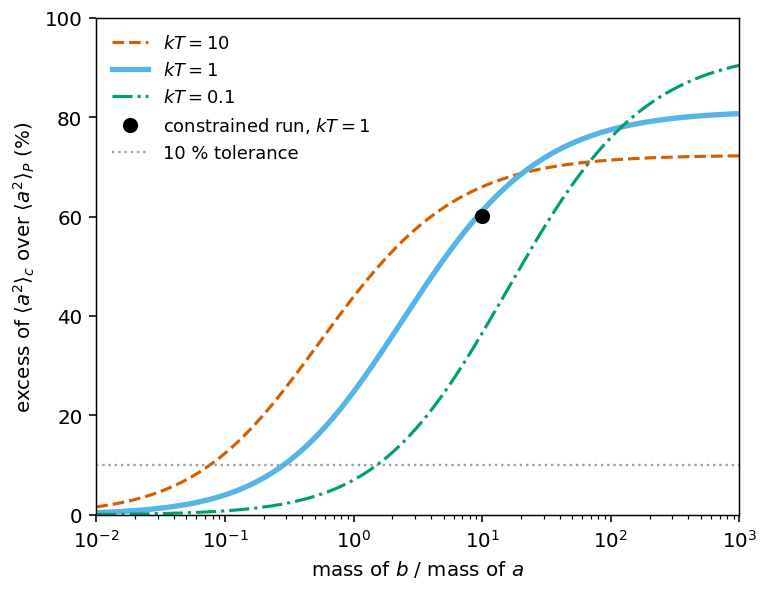

Constrained runs on the two-coordinate toy model, dimensionless: energy $U=(a^2+b^2)/2$, with $P=b+a^2/2$ held at 0. The curves, from numerical integration, show how far the raw constrained average of $a^2$ lies above the one I want, the ordinary thermal average at fixed $P$. That target is classical and contains no masses, so the mass of $b$ is mine to set.

Following the dotted 10 % line from left to right, I meet orange, blue, teal. Colder runs tolerate a heavier $b$. But each curve is ten times colder than the last, and neither gap along the line is a full decade of mass.

Possible reason: the constraint freezes the motion that would change $P$, which leaves an extra weight $\sqrt{1+ma^2}$ on the positions, with $m$ the mass ratio. The error should stay small while $ma^2$ is small, so the allowed $m$ should go roughly as $1/a^2$. With $b=-a^2/2$, the energy is $a^2/2+a^4/8$. Where the first term rules, $a^2\propto kT$; where the second does, $a^2\propto\sqrt{kT}$.

Quick sum, orange to teal, a factor of 100 in $kT$:

- quadratic term alone: allowed mass up by 100
- quartic term alone: up by $\sqrt{100}=10$
- read off: $1.5/0.08\approx19$

In between, nearer the quartic end. The two gaps agree: the hotter one is the narrower, as it should be if the quartic term matters most at large $a$.

**Setting.** For $kT=1$ only, any mass ratio left of the blue crossing meets the tolerance. For one mass across all three temperatures, the hottest curve decides: I'll take 0.05, where orange stands at about 7 %.

If $b$ has to stay heavy, cooling is no dependable cure: at the right edge the colour order has reversed and the coldest curve is worst. There I'd keep the mass and reweight each sample by $1/\sqrt{1+ma^2}$, which removes the bias at any mass.